# Choosing a correction for a half-filled lithium shell

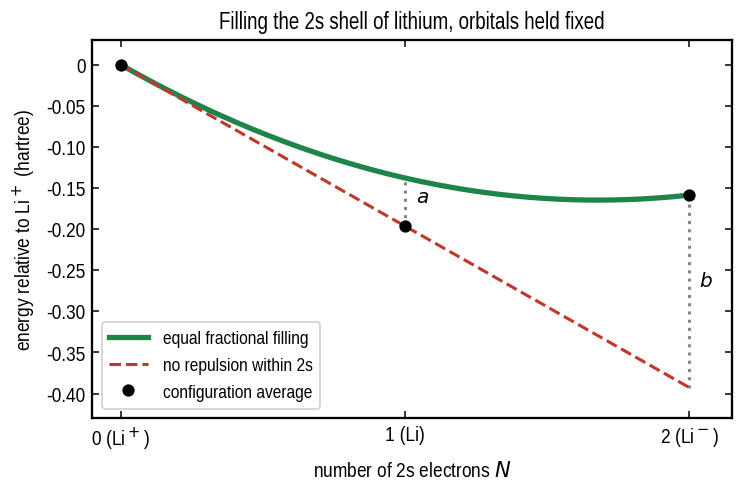

**The need.** A program fills the two 2s spin-orbitals of lithium equally, each with $N/2$ electrons, and follows the green curve. Add a correction

$$\Delta E=-c\,N(2-N)$$

that brings the curve to the black point at $N=1$ within 0.005 hartree and leaves both ends alone. Choose $c$ using readings from the figure. Assume that each height can be read to ±0.005 hartree.

The energies are Hartree–Fock values, all computed with the orbitals of neutral Li. The right-hand point is therefore not the energy of a real, relaxed Li⁻ ion.

**The hidden parameter.** Let $V$ be the repulsion between two electrons in the 2s orbital. The green curve counts a repulsion between the two fractional occupations:

$$V\left(\frac N2\right)^2=\frac{VN^2}{4}.$$

This is its height above the dashed line. At $N=2$ the height is $b=V$, a genuine repulsion between two electrons. At $N=1$ it is $a=V/4$, although a single electron has no partner in the shell. The black point there lies on the dashed line, so the correction must remove all of $a$. Since $N(2-N)=1$ at this point, $c=V/4$.

**Which gap to measure?** Either gap gives $c$, but not equally well. Two height readings can put a gap wrong by up to 0.01 hartree.

| Measured gap | Formula | Largest error in $c$ (hartree) |
|---|---|---|
| $a$ | $c=a$ | 0.01 |
| $b$ | $c=b/4$ | 0.0025 |

Only $b$ meets the need. Read the heights at its two ends and subtract: the length is about 0.23 hartree, so

$$c\approx\frac{0.23}{4}\approx0.058\ \text{hartree}.$$

**A check from the curve's shape.** The green curve has a minimum, and its position also contains $V$. If the dashed line has slope $A$, the green slope is $A+VN/2$. Setting this to zero gives

$$V=\frac{-2A}{N_{\min}}.$$

The numerator is the depth of the dashed line at its right end. Divide that depth by the $N$ at which the green curve turns. The result should agree with your length for $b$, although the flat bottom makes $N_{\min}$ harder to place.

**The choice.** Measure $b$ and set $c=0.058$ hartree. The reading error is at most 0.0025 hartree, half of what is allowed.

Keep the orbitals fixed when using this correction. If they are first optimized with the uncorrected green energy, they spread out to avoid the false repulsion. Even with the correct pair count restored afterwards, the energy is then 0.004 hartree too high, which is more than the remaining margin.